\section*{Pseudorotation in $p^N\otimes h$: the assumption of isotropic surroundings}

Three electrons in a threefold shell, coupled linearly with strength $k\gg1$ to a fivefold vibration of frequency $\omega$, have lowest spin doublets with the spectrum of a symmetric top,
\begin{equation}\label{top}
E_{\rm rot}=\frac{\hbar\omega}{k^2}\left[\frac{L(L+1)}{6}-\frac{K^2}{8}\right],
\end{equation}
where $K$ is even and $L$ is odd when $K=0$. The ground state has $L=1$. Two or four electrons have lowest singlets with the spectrum of a linear rotor,
\begin{equation}\label{lin}
E_{\rm rot}=\frac{\hbar\omega}{24k^2}\,L(L+1),\qquad L=0,2,4,\dots
\end{equation}
Here $L$ is the angular momentum of the pseudorotation, in which the distortion turns while the molecule stays in place. Its projections on the axis of the top and on a fixed $z$ axis are $K$ and $M$. Both formulas assume that the surroundings single out no direction. That assumption is dropped below for a model of the $\mathrm{C}_{60}^{2-}$ singlet in frozen solution, and all other premises are kept.

\paragraph{1. On ``coupled linearly with strength $k$''.}
The shell holds $N$ electrons in three real orbitals $p_x,p_y,p_z$, which transform like the components of a vector. The five dimensionless vibrational coordinates $q_\mu$ are collected in a real symmetric traceless $3\times3$ matrix $Q$, normalised by $\mathrm{tr}\,Q^2=\frac32q^2$ with $q^2=\sum_\mu q_\mu^2$. With $\rho_{ab}=\sum_\sigma c^\dagger_{a\sigma}c_{b\sigma}$, where $c^\dagger_{a\sigma}$ creates an electron of spin $\sigma$ in $p_a$, the Hamiltonian that defines $k>0$ is
\begin{equation}\label{ham}
H_0=\hbar\omega\left[-\frac12\sum_\mu\frac{\partial^2}{\partial q_\mu^2}+\frac13\,\mathrm{tr}\,Q^2-k\,\mathrm{tr}(Q\rho)\right].
\end{equation}
Its premises are a single harmonic mode, linear coupling, no Coulomb splitting of the terms and no spin--orbit coupling. In addition the electrons are taken to follow their lowest adiabatic state, and rotational energies are taken at leading order in $1/k$.

\paragraph{2. On the trough.}
Let $\mathbf e_1,\mathbf e_2,\mathbf e_3$ be the right-handed principal axes of $Q$ and $Q_j$ its principal values. The orbital along $\mathbf e_j$ has the energy $-k\hbar\omega Q_j$. For occupations $n_j$, completing the square with $\sum_jQ_j=0$ gives the adiabatic potential
\begin{equation}\label{pot}
\frac{U}{\hbar\omega}=\frac13\sum_j\left[Q_j-\frac{3k}{2}\Big(n_j-\frac N3\Big)\right]^2-\frac{3k^2}{4}\sum_j\Big(n_j-\frac N3\Big)^2 .
\end{equation}
The minimum lies at $Q_j=\frac32k(n_j-N/3)$ and is deepest for the most unequal occupations:
\begin{center}
\begin{tabular}{ccccc}
$N$ & $(n_1,n_2,n_3)$ & $(Q_1,Q_2,Q_3)/k$ & $q$ & $U/\hbar\omega$\\ \hline
2 & $(0,0,2)$ & $(-1,-1,2)$ & $2k$ & $-2k^2$\\
3 & $(2,0,1)$ & $(\frac32,-\frac32,0)$ & $\sqrt3\,k$ & $-\frac32k^2$\\
4 & $(2,2,0)$ & $(1,1,-2)$ & $2k$ & $-2k^2$
\end{tabular}
\end{center}
The axes remain free, so the minimum is a trough, uniaxial for $N=2,4$ and biaxial for $N=3$. The curvature of \eqref{pot} is that of the uncoupled oscillator, so the vibrations across the trough have frequency $\omega$. Promoting an electron costs at least $3k^2\hbar\omega$ for $N=2,4$ and $\frac32k^2\hbar\omega$ for $N=3$.

\paragraph{3. On ``symmetric top''.}
With time in units of $1/\omega$ the kinetic energy is $\frac13\hbar\omega\,\mathrm{tr}\,\dot Q^2$. Turning the axes at angular velocity $\Omega_3$ about $\mathbf e_3$ gives $\dot Q_{12}=\dot Q_{21}=\Omega_3(Q_1-Q_2)$ in the principal frame, and cyclically for the other axes. The kinetic energy along the trough is therefore $\frac12\hbar\omega\sum_jI_j\Omega_j^2$, and its quantum form is
\begin{equation}\label{rot}
H_{\rm rot}=\hbar\omega\sum_j\frac{L_j^2}{2I_j},\qquad I_3=\frac43(Q_1-Q_2)^2\quad\text{and cyclically},
\end{equation}
with $L_j$ in units of $\hbar$ and $I_j$ in units of $\hbar/\omega$. For $N=3$ the moments are $3k^2,3k^2,12k^2$: the biaxial distortion makes a symmetric top because $Q_3$ lies midway between $Q_1$ and $Q_2$. The eigenvalues of $H_{\rm rot}/\hbar\omega$ are $[L(L+1)-K^2]/6k^2+K^2/24k^2$, which is \eqref{top}. For $N=2,4$ a turn about $\mathbf e_3$ leaves $Q$ unchanged, so that term is absent, and $I_1=I_2=12k^2$ gives the energies \eqref{lin}.

\paragraph{4. On the allowed $L$ and $K$.}
The electronic states are real, so they add no vector potential to \eqref{rot}, but they do impose signs. A half-turn about a principal axis reverses the other two axes and leaves $Q$ unchanged. The product of electronic state and rotor function must then be unchanged too. A doubly occupied orbital contributes no sign. For $N=2,4$ the rotor function is thus even under $\mathbf e_3\to-\mathbf e_3$, and $L$ is even.

For $N=3$ the electronic state has the sign of the singly occupied orbital $\mathbf e_3$. The half-turn about $\mathbf e_3$ keeps this sign and multiplies the rotor function $|LMK\rangle$ by $(-1)^K$, so $K$ is even. The half-turn about $\mathbf e_2$ reverses it and sends $|LMK\rangle$ to $(-1)^{L-K}|LM,-K\rangle$. Hence $K=0$ requires odd $L$, and one combination of $\pm K$ survives for each even $|K|>0$. The lowest levels $(L,|K|)$ are $(1,0)$, $(2,2)$, $(4,4)$ and $(3,2)$, at $\frac13$, $\frac12$, $\frac43$ and $\frac32$ in units of $\hbar\omega/k^2$.

\paragraph{5. Where isotropy enters.}
The Hamiltonian \eqref{ham} is invariant under a joint rotation of the orbitals and of $Q$. The depth of the trough, the zero-point energy across it and the diagonal adiabatic correction are therefore the same at every orientation, and they were omitted from \eqref{rot} as a constant. This is the step that leaves a free rotor, with conserved $L$ and $2L+1$ degenerate values of $M$. An energy that varies along the trough competes with the rotor spacing, which for $N=2,4$ is
\begin{equation}\label{gap}
G=E_{\rm rot}(2)-E_{\rm rot}(0)=\frac{\hbar\omega}{4k^2}.
\end{equation}
The ratio of $G$ to the depth of the trough is $1/8k^4$. The strong coupling that justifies the rotor thus also makes it sensitive to its surroundings.

\paragraph{6. On the field of a frozen solvent.}
The solvent is modelled as a static, spin-independent one-electron potential acting on a molecule held fixed. It conserves the total spin. Within the shell it is a real symmetric matrix, whose trace shifts all states of given $N$ equally. The remainder is
\begin{equation}\label{field}
H'=-\mathrm{tr}(\epsilon\rho),\qquad \mathrm{tr}\,\epsilon=0,\qquad \Delta^2=\frac32\,\mathrm{tr}\,\epsilon^2 .
\end{equation}
The last relation defines the strength $\Delta>0$. The axial field used below is $\epsilon=\frac13\Delta\,\mathrm{diag}(-1,-1,2)$, which puts $p_z$ at $\Delta$ below the other two orbitals.

We take $\Delta\ll\hbar\omega$. The matrix elements of $H'$ are of order $\Delta$, and the excited vibrational and electronic states lie about $\hbar\omega$ or more above the low rotor levels. Their second-order contribution is at most of order $\Delta^2/\hbar\omega$, smaller by $G/\hbar\omega=1/4k^2$ than the terms $\Delta^2/G$ that arise within the rotor. At leading order in $1/k$, then, $H'$ is replaced by its expectation value in the adiabatic state, $V=-\sum_jn_j\,\mathbf e_j\cdot\epsilon\,\mathbf e_j$. Since $\sum_j\mathbf e_j\cdot\epsilon\,\mathbf e_j=0$,
\begin{equation}\label{V}
V=\begin{cases}
-2\,\mathbf e_3\cdot\epsilon\,\mathbf e_3, & N=2,\\
-\mathbf e_1\cdot\epsilon\,\mathbf e_1+\mathbf e_2\cdot\epsilon\,\mathbf e_2, & N=3,\\
+2\,\mathbf e_3\cdot\epsilon\,\mathbf e_3, & N=4.
\end{cases}
\end{equation}
This potential is unchanged by the half-turns, so the sign rules of comment 4 survive. The spectrum of $p^4$ in the field $\epsilon$ is that of $p^2$ in the field $-\epsilon$.

A static force on the cage, with energy $-\frac23\hbar\omega\,\mathrm{tr}(FQ)$ and $F$ symmetric and traceless, is covered as well. In the trough $Q=\frac32k\sum_j(n_j-N/3)\,\mathbf e_j\mathbf e_j^{T}$, so the force replaces $\epsilon$ in \eqref{V} by $\epsilon+k\hbar\omega F$.

\paragraph{7. The first correction for two electrons.}
Write $\mathbf u=\mathbf e_3$, and $f_A=\mathbf u\cdot A\mathbf u$ for a symmetric traceless matrix $A$. The average over the sphere of four components of $\mathbf u$ is the sum of the 3 pairings of Kronecker deltas divided by 15; for six components it is the sum of the 15 pairings divided by 105. Pairings that contract a matrix with itself vanish, which leaves 2 and 8 terms:
\begin{equation}\label{avg}
\langle f_Af_B\rangle=\frac{2}{15}\,\mathrm{tr}(AB),\qquad
\langle f_Af_Bf_C\rangle=\frac{8}{105}\,\mathrm{tr}(ABC).
\end{equation}
The $L=0$ function is constant and $V=-2f_\epsilon$ averages to zero, so the ground state has no first-order shift. The normalised $L=2$ functions are $\psi_A=\sqrt{15/2}\,f_A$ with $\mathrm{tr}A^2=1$, and
\begin{equation}\label{mel}
\langle\psi_A|V|\psi_B\rangle=-\frac87\,\mathrm{tr}(A\epsilon B).
\end{equation}
Choose $x,y,z$ along the principal axes of $\epsilon$, with principal values $\epsilon_x,\epsilon_y,\epsilon_z$. The function proportional to $u_xu_y$ has $\mathrm{tr}(A\epsilon A)=\frac12(\epsilon_x+\epsilon_y)=-\frac12\epsilon_z$ and couples to no other member of the level; the same holds cyclically for $u_yu_z$ and $u_zu_x$. The remaining two have $A=\mathrm{diag}(-1,-1,2)/\sqrt6$ and $B=\mathrm{diag}(1,-1,0)/\sqrt2$, for which
\begin{equation}
\mathrm{tr}(A\epsilon A)=-\mathrm{tr}(B\epsilon B)=\frac{\epsilon_z}{2},\qquad
\mathrm{tr}(A\epsilon B)=\frac{\epsilon_y-\epsilon_x}{\sqrt{12}} .
\end{equation}
This block has the eigenvalues $\pm(\mathrm{tr}\,\epsilon^2/6)^{1/2}=\pm\Delta/3$. The five first-order shifts of the $L=2$ level are therefore
\begin{equation}\label{first}
\delta E=\frac47\epsilon_x,\quad\frac47\epsilon_y,\quad\frac47\epsilon_z,\quad\pm\frac{8}{21}\Delta .
\end{equation}
A traceless $\epsilon$ has $|\epsilon_a|\le\frac23\Delta$, so the last pair bounds the multiplet. Its total spread is $\frac{16}{21}\Delta$, whatever the biaxiality of the field. The shifts do not contain $k$, but their size relative to $G$ does. The spread is $\frac47xG$, with the expansion parameter
\begin{equation}\label{x}
x=\frac{4\Delta}{3G}=\frac{16k^2\Delta}{3\hbar\omega}.
\end{equation}
The series in the field requires $x\ll1$, a stronger premise than $\Delta\ll\hbar\omega$.

\paragraph{8. The ground state and the second order.}
Acting on the constant function, $V$ produces a pure $L=2$ function, a distance $G$ higher. The second-order sum has a single term, and \eqref{avg} gives for any $\epsilon$
\begin{equation}\label{ground}
E_{00}=-\frac{\langle V^2\rangle}{G}=-\frac{16\Delta^2}{45G}=-\frac{x^2}{5}\,G .
\end{equation}
Here $E_{LM}$ denotes the level that starts from $L,M$ at zero field. For the excited level take the axial field, and let $\theta$ be the angle between $\mathbf e_3$ and $z$. Then $M$ is conserved and
\begin{equation}\label{axial}
\frac{H_{\rm rot}+V}{G}=\frac{\mathbf L^2}{6}-xP_2(\cos\theta),\qquad P_2(\cos\theta)=\frac{3\cos^2\theta-1}{2}.
\end{equation}
The recurrence $\cos\theta\,Y_{LM}=a_{L+1}Y_{L+1,M}+a_LY_{L-1,M}$, with $a_L^2=(L^2-M^2)/(4L^2-1)$, applied twice yields
\begin{equation}\label{p2}
\langle LM|P_2|LM\rangle=\frac{L(L+1)-3M^2}{(2L-1)(2L+3)},\qquad
\langle L+2,M|P_2|LM\rangle=\frac32a_{L+1}a_{L+2}.
\end{equation}
The squared elements from $L=2$ to $L=4$ are $\frac{36}{245}$, $\frac{6}{49}$ and $\frac{3}{49}$ for $|M|=0,1,2$, and that level lies $\frac73G$ higher. The $M=0$ state is also pushed up by $\frac15x^2G$ through its coupling to $L=0$. Through second order,
\begin{equation}\label{second}
\begin{aligned}
E_{20}/G&=1-\tfrac27x+\tfrac{47}{343}x^2,\\
E_{2,\pm1}/G&=1-\tfrac17x-\tfrac{18}{343}x^2,\\
E_{2,\pm2}/G&=1+\tfrac27x-\tfrac{9}{343}x^2 .
\end{aligned}
\end{equation}
The linear terms reproduce \eqref{first}.

The ground state changes its shape already in first order. By the Hellmann--Feynman theorem $\langle P_2\rangle=-\partial(E_{00}/G)/\partial x=\frac25x$. In the trough $Q_{zz}=2kP_2(\cos\theta)$, so the mean distortion, which vanishes for the free rotor, becomes the fraction $\frac25x$ of the value $2k$ for a distortion locked along $z$.

\paragraph{9. The symmetric top has no linear term.}
For $N=3$, equation \eqref{V} reads $V=-\mathrm{Re}[(\mathbf e_1+i\mathbf e_2)\cdot\epsilon\,(\mathbf e_1+i\mathbf e_2)]$, which changes $K$ by $\pm2$. It cannot connect $K$ with $-K$ when $K$ is even. Nor can it connect degenerate levels: by \eqref{top}, equal energies of $(L,K)$ and $(L',K+2)$ would require $L'(L'+1)-L(L+1)=3(K+1)$, with an even left side and an odd right side. No level of \eqref{top} is shifted or split in first order.

In the axial field $V=-\Delta\sin^2\theta\cos2\chi$, where $\chi$ is the Euler angle about $\mathbf e_3$. In terms of Wigner functions this is $V=-\sqrt{2/3}\,\Delta\,(D^2_{02}+D^2_{0,-2})$. The squared element from the ground level $(1,0)$ to the level $(L,2)$ follows from the Clebsch--Gordan series:
\begin{equation}
w_L(M)=\frac{4\Delta^2}{2L+1}\,\langle1M,20|LM\rangle^2\,\langle10,22|L2\rangle^2 .
\end{equation}
Thus $w_2(0)=0$, $w_3(0)=\frac{4}{35}\Delta^2$, $w_2(\pm1)=\frac{4}{15}\Delta^2$ and $w_3(\pm1)=\frac{8}{105}\Delta^2$. The levels $(2,2)$ and $(3,2)$ lie $\frac16\hbar\omega/k^2$ and $\frac76\hbar\omega/k^2$ above the ground level. For $\Delta\ll\hbar\omega/6k^2$ the first correction to that level is
\begin{equation}\label{p3}
\delta E_{M=0}=-\frac{24}{245}\,\frac{k^2\Delta^2}{\hbar\omega},\qquad
\delta E_{M=\pm1}=-\frac{408}{245}\,\frac{k^2\Delta^2}{\hbar\omega}.
\end{equation}
The $L=1$ level splits quadratically, with the pair $M=\pm1$ lowest.

\paragraph{10. On the many sites of a frozen solution.}
Return to $N=2$, and let each molecule have its own static $\epsilon$, with $x\ll1$ at every site. A bar denotes the average over sites. The five shifts \eqref{first} sum to zero, and their mean square is $\frac15(\frac{32}{147}+\frac{128}{441})\Delta^2=\frac{32}{315}\Delta^2$. In first order the excitation energy $G$ therefore becomes a band of root-mean-square width
\begin{equation}\label{width}
\Gamma=\Big(\frac{32}{315}\,\overline{\Delta^2}\Big)^{1/2}.
\end{equation}
The mean second-order shift of the five states is a rotational invariant quadratic in $\epsilon$, hence a multiple of $\mathrm{tr}\,\epsilon^2$. The axial case \eqref{second} fixes it as $-\frac{1}{245}x^2G$. Subtracting \eqref{ground} puts the centre of the band at
\begin{equation}\label{centre}
G_{\rm c}=G\Big(1+\frac{48}{245}\,\overline{x^2}\Big).
\end{equation}
Width and centre depend on the distribution of fields through $\overline{\Delta^2}$ alone.

\paragraph{11. The size in a model of the $\mathrm{C}_{60}^{2-}$ singlet.}
Take $N=2$ with the assumed parameters $\hbar\omega=70$ meV, $k=1.5$ and $\Delta=2$ meV. All values below belong to this rotor model at leading order in $1/k$; they are not data on the molecule or on a solvent. The trough is 315 meV deep, the rotor spacing is $G=7.78$ meV, and $x=0.343$.

The field amounts to 0.63\% of the depth of the trough. Yet by \eqref{first} it spreads the $L=2$ level over 1.52 meV, which is 20\% of $G$. By \eqref{ground} the ground state drops by 0.183 meV. In an axial field its mean distortion reaches, in first order, 14\% of the locked value. If the assumed $\Delta$ is the root-mean-square value over sites, \eqref{width} and \eqref{centre} give a band of width 0.637 meV whose centre lies 0.179 meV above $G$. With three electrons and the same parameters, \eqref{p3} splits the ground level in an axial field by 0.202 meV.

The table lists the excitation energies $E_{2M}-E_{00}$ of the singlet in meV for an axial field; at zero field each equals $G$. The columns marked ``matrix'' come from diagonalising \eqref{axial} with the elements \eqref{p2} and the eight lowest allowed values of $L$ for each $M$, which does not require $x\ll1$. The last column uses a second assumed strength, $\Delta=8$ meV, for which $x=1.37$.
\begin{center}
\begin{tabular}{c|ccc|c}
$|M|$ & first order & through second order & matrix & matrix, stronger field\\ \hline
0 & 7.02 & 7.32 & 7.35 & 10.10\\
1 & 7.40 & 7.53 & 7.55 & 8.62\\
2 & 8.54 & 8.70 & 8.71 & 13.48
\end{tabular}
\end{center}
In the weaker field the second-order values agree with the matrix values to within one hundredth of $G$. The quadratic terms cancel 40\% of the linear lowering of the $M=0$ excitation. In the stronger field all three excitation energies exceed $G$ and the pair $M=\pm1$ is the lowest, so the first-order pattern no longer gives the order of the levels.

The excitation energies $E_{2M}-E_{00}$ of the singlet are plotted against the strength $\Delta$ of the axial field for $\hbar\omega=70$ meV and $k=1.5$, with the matrix values beside the straight lines of first order. The two agree only well below $x=1$, which is reached at $\Delta=5.83$ meV. The matrix curves for $M=0$ and $|M|=1$ pass through minima, cross and rise above $G$, whereas first order has both falling steadily.

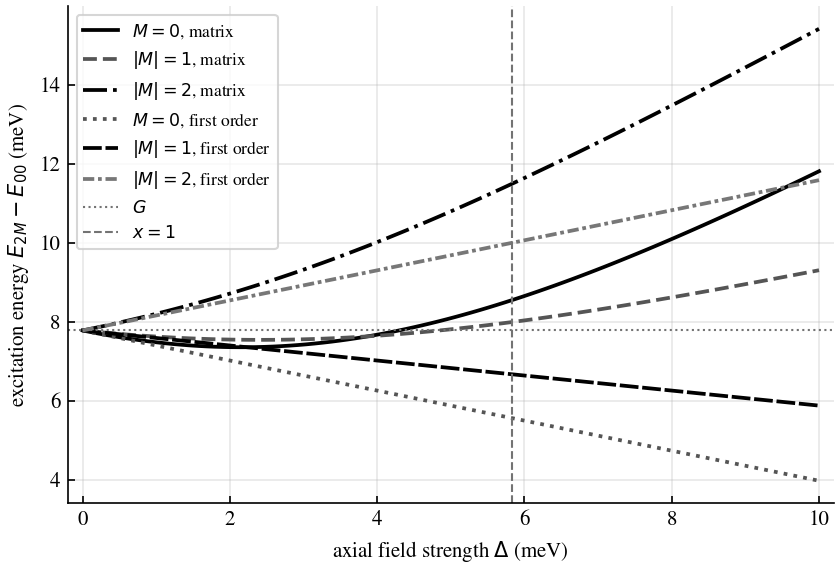

By \eqref{first}, the first-order spread of the $L=2$ level of \eqref{lin} stays below one tenth of its excitation energy when
\begin{equation}
\Delta<\frac{21}{160}\,G=\frac{21\,\hbar\omega}{640\,k^2},
\end{equation}
which for the model singlet is $\Delta<1.02$ meV.